# Bond resistance of misaligned round pads

**Lecturer:** Two flat round pads of equal radius $a$ are pressed face to face. Their centres are offset sideways by $s$, with $0\le s<2a$. Metal meets metal where the two discs overlap, and everywhere else each pad faces dielectric, which we take to carry no current. We want the resistance of the metal–metal interface as a function of $s$, and then its value at the edge of a distorted wafer.

**Student:** Why not multiply the pad area by $1-s/(2a)$? That gives the full disc at $s=0$ and nothing at $s=2a$.

**Lecturer:** Two correct end points don't fix the curve between them. Let's compute the area.

## Problem 1: The overlap area

*Find the area $A(s)$ common to two discs of radius $a$ whose centres are a distance $s$ apart.*

**Solution.**

**Lecturer:** Put one centre at the origin and the other at $(s,0)$. The line $x=s/2$ is a mirror line of the pair, so it cuts the overlap into two equal halves. Take the half with $x>s/2$. Which disc limits it?

**Student:** Both, surely. A point has to lie in both discs.

**Lecturer:** It does, but one condition implies the other. A point with $x>s/2$ is closer to $(s,0)$ than to the origin. If it is within $a$ of the origin, it is also within $a$ of $(s,0)$. The disc at the origin therefore sets the boundary of this half:

$$A(s)=2\int_{s/2}^{a}2\sqrt{a^2-x^2}\,dx .$$

An antiderivative of $\sqrt{a^2-x^2}$ is $\tfrac12\left[x\sqrt{a^2-x^2}+a^2\arcsin(x/a)\right]$. Inserting the limits gives

$$A(s)=2a^2\left[\frac{\pi}{2}-\arcsin\frac{s}{2a}\right]-s\sqrt{a^2-\frac{s^2}{4}} .$$

The bracket is an arccosine, and the root can be written with $4a^2-s^2$:

$$\boxed{A(s)=2a^2\arccos\frac{s}{2a}-\frac{s}{2}\sqrt{4a^2-s^2}}$$

**Student:** At $s=0$ this is $2a^2\cdot\pi/2=\pi a^2$, and at $s=2a$ both terms vanish. What does it say about my straight line?

**Lecturer:** Try $s=a$. The formula gives $A=\left(\tfrac{2\pi}{3}-\tfrac{\sqrt3}{2}\right)a^2$, which is a fraction 0.391 of the disc. Your line gives one half, so it overstates the area there.

## Problem 2: From area to resistance

*The interface has a constant specific contact resistivity $\rho_c$, defined as the local potential drop across the interface divided by the local normal current density $J$. Find the interface resistance for uniform $J$, and decide whether a non-uniform current can lower it.*

**Solution.**

**Lecturer:** Let the total current be $I$. If $J$ is uniform over the overlap, then $J=I/A$. The potential drop is $\rho_cJ=\rho_cI/A$ at every point, so

$$\boxed{R=\frac{\rho_c}{A(s)}}$$

The unit of $\rho_c$ is $\Omega\,\mathrm{m^2}$, and division by an area leaves ohms.

**Student:** I don't accept the uniform current. With the pads offset, the current has to squeeze sideways into the overlap. Why shouldn't it crowd at one side?

**Lecturer:** Uniformity is a premise. It holds when each metal face is an equipotential, because the drop is then the same at every point and so is $J$. If it fails, we need a definition that still makes sense. Use the power $P$ dissipated in the interface and set $R_P=P/I^2$:

$$P=\int\rho_cJ^2\,dA,\qquad I=\int J\,dA .$$

The Cauchy–Schwarz inequality, applied to the functions $J$ and $1$ on the overlap, gives

$$I^2=\left(\int J\cdot1\,dA\right)^2\le A\int J^2\,dA=\frac{A\,P}{\rho_c}.$$

Hence

$$R_P\ge\frac{\rho_c}{A},$$

with equality for uniform $J$.

**Student:** So crowding can raise the interface part but can't lower it below $\rho_c/A$.

**Lecturer:** Yes, for constant $\rho_c$. The resistance of the metal on either side is a separate contribution and is not contained in $R$.

## Problem 3: How fast the resistance rises

*Let $R_0=\rho_c/(\pi a^2)$ be the aligned value. Find $R/R_0$, its initial slope in $s$, and a simple upper bound.*

**Solution.**

**Lecturer:** Dividing the two resistances removes $\rho_c$:

$$\frac{R}{R_0}=\frac{\pi a^2}{A(s)} .$$

For the slope, differentiate the integral of Problem 1 with respect to its lower limit:

$$\frac{dA}{ds}=-4\sqrt{a^2-\frac{s^2}{4}}\cdot\frac12=-\sqrt{4a^2-s^2}.$$

**Student:** That is $-2a$ at $s=0$. But an offset to the left costs as much area as one to the right. Shouldn't a symmetric function be flat at its maximum?

**Lecturer:** It must be flat if it is differentiable there. As a function of a signed offset, the area depends on the absolute value. Its slope is $-2a$ on the right of zero and $+2a$ on the left, so the maximum is a corner. The geometry agrees: $\sqrt{4a^2-s^2}$ is the length of the chord shared by the two circles, and at $s=0$ that chord is a full diameter.

To first order, then,

$$\frac{R}{R_0}\approx1+\frac{2s}{\pi a}.$$

For the bound, note that $dA/ds\ge-2a$ over the whole range. Integration from zero gives $A\ge\pi a^2-2as$. As long as the right-hand side is positive, that is for $s<\pi a/2$,

$$\frac{R}{R_0}\le\frac{1}{1-2s/(\pi a)} .$$

**Student:** And near $s=2a$?

**Lecturer:** The area goes to zero there, so $R$ grows without limit.

Compared with the exact $R/R_0$, the first-order formula runs too low and the bound too high, though all three leave $s=0$ with the same slope. They are plotted against $s/a$, the only variable on which the ratio depends. At $s=a$ the exact ratio is 2.56, while first order gives 1.64 and the bound 2.75.

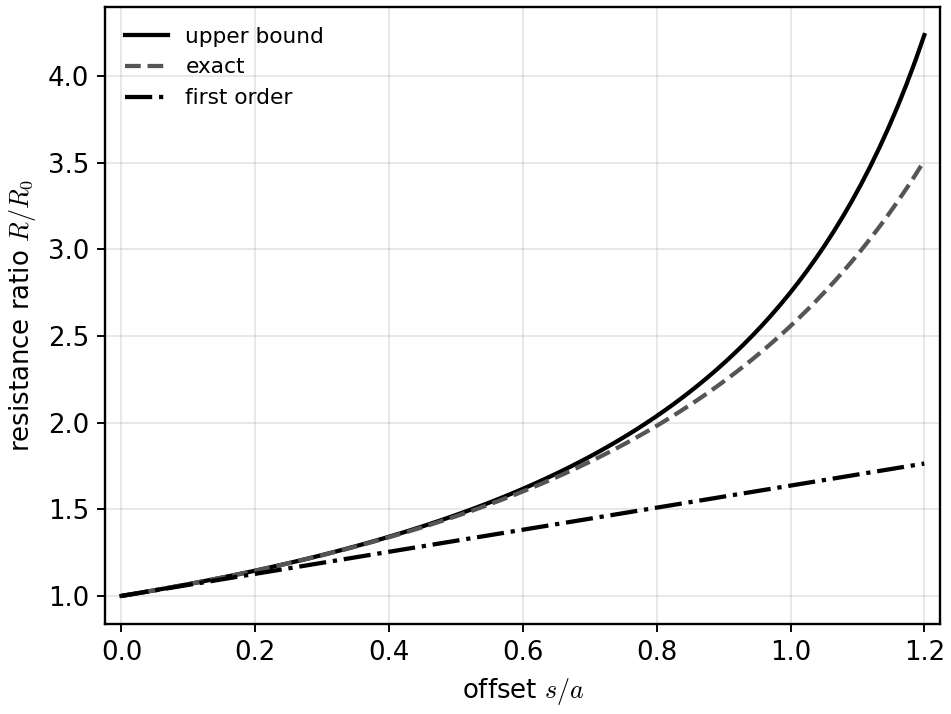

## Problem 4: The offset on a distorted wafer

*After bonding, the top wafer's pads are displaced relative to the bottom wafer's pads by a translation $\mathbf t$, a magnification mismatch $m$ and a small rotation $\theta$. At position $(x,y)$, measured from the wafer centre, the offset vector is*

$$\mathbf s=(t_x+mx-\theta y,\; t_y+my+\theta x).$$

*Find the largest and smallest offset on a circle of radius $r$.*

**Solution.**

**Student:** I would add three lengths: $t+|m|r+|\theta|r$.

**Lecturer:** Check whether the last two can point the same way. The magnification part is $m(x,y)$, which is radial. The rotation part is $\theta(-y,x)$, which is tangential. They are perpendicular everywhere, so their squares add:

$$(mx-\theta y)^2+(my+\theta x)^2=(m^2+\theta^2)\,r^2 .$$

Their sum has the same length $L=r\sqrt{m^2+\theta^2}$ all around the circle.

**Student:** And the translation? Perhaps it never lines up with that sum.

**Lecturer:** For $L>0$ the sum makes a fixed angle with the radius vector. When the radius vector goes once around the circle, the sum also turns through every direction. At one point it is parallel to $\mathbf t$, and at the opposite point it is antiparallel. With $t=|\mathbf t|$,

$$s_{\max}=t+r\sqrt{m^2+\theta^2},\qquad s_{\min}=\left|\,r\sqrt{m^2+\theta^2}-t\,\right| .$$

Since $s_{\max}$ grows with $r$, the largest offset on the wafer occurs on the outermost circle of pads.

## Problem 5: Au pads at the wafer edge

*Au pads of radius 1 µm sit on a circle of radius 148 mm near the wafer edge. The overlay readings are $t=$ 0.1 µm, $m=$ 3 × 10⁻⁶ and $\theta=$ 2 × 10⁻⁶ rad. Take an assumed contact resistivity $\rho_c=$ 10⁻⁹ Ω cm². Find the interface resistance of the best and worst pads on this circle. Then find the largest $|m|$ for which no pad on it exceeds 1.5 times the aligned resistance.*

**Solution.**

**Lecturer:** Start with the offsets. The combined magnification and rotation part is $L=$ 0.534 µm. The translation adds to it at one point of the circle and subtracts at the opposite one. The areas then follow from Problem 1, and the resistances from Problem 2.

| Pad pair | Offset (µm) | Overlap area (µm²) | $R$ (Ω) | $R/R_0$ |
|---|---|---|---|---|
| aligned | 0 | 3.14 | 0.0318 | 1 |
| best on the circle | 0.434 | 2.28 | 0.0438 | 1.38 |
| worst on the circle | 0.634 | 1.90 | 0.0527 | 1.66 |

**Student:** The ohms depend on a contact resistivity you assumed. Why should I believe any of this about gold?

**Lecturer:** The resistances in ohms belong to the model with that $\rho_c$. The last column doesn't depend on its value, because $\rho_c$ cancels in $R/R_0$. It rests on the geometry, on uniform current and on a $\rho_c$ that is the same for all pads.

**Student:** Then let me check the last entry with the bound from Problem 3. For the worst pad I get $1/(1-2s/(\pi a))=$ 1.68.

**Lecturer:** That lies above the table entry, as it must. The worst pad breaks the limit of 1.5, while the best pad meets it. To find the allowed offset, write $u=s/(2a)$ and set $R/R_0$ equal to the limit $\kappa$:

$$2\arccos u-2u\sqrt{1-u^2}=\frac{\pi}{\kappa}.$$

The left side falls steadily from $\pi$ to 0 as $u$ runs from 0 to 1, so there is one root. It is $u=$ 0.265, which means an allowed offset $s_\kappa=2au=$ 0.530 µm.

**Student:** Can I meet the limit by removing the translation and leaving the magnification and rotation alone?

**Lecturer:** Compare the numbers. Without translation every pad on the circle has the offset $L=$ 0.5336 µm, and the allowed value is 0.5299 µm. The limit is still broken, now by every pad on the circle.

**Student:** And if the translation and rotation stay as read, how far does the magnification have to come down?

**Lecturer:** Require $t+r\sqrt{m^2+\theta^2}\le s_\kappa$ and solve for $m$:

$$|m|\le\sqrt{\left(\frac{s_\kappa-t}{r}\right)^2-\theta^2}.$$

The expression under the root is positive here, and the limit is $|m|\le$ 2.11 × 10⁻⁶. The reading of 3 × 10⁻⁶ must be reduced to this value or below. At the limit itself, the worst pad on the circle has exactly 1.5 times the aligned interface resistance.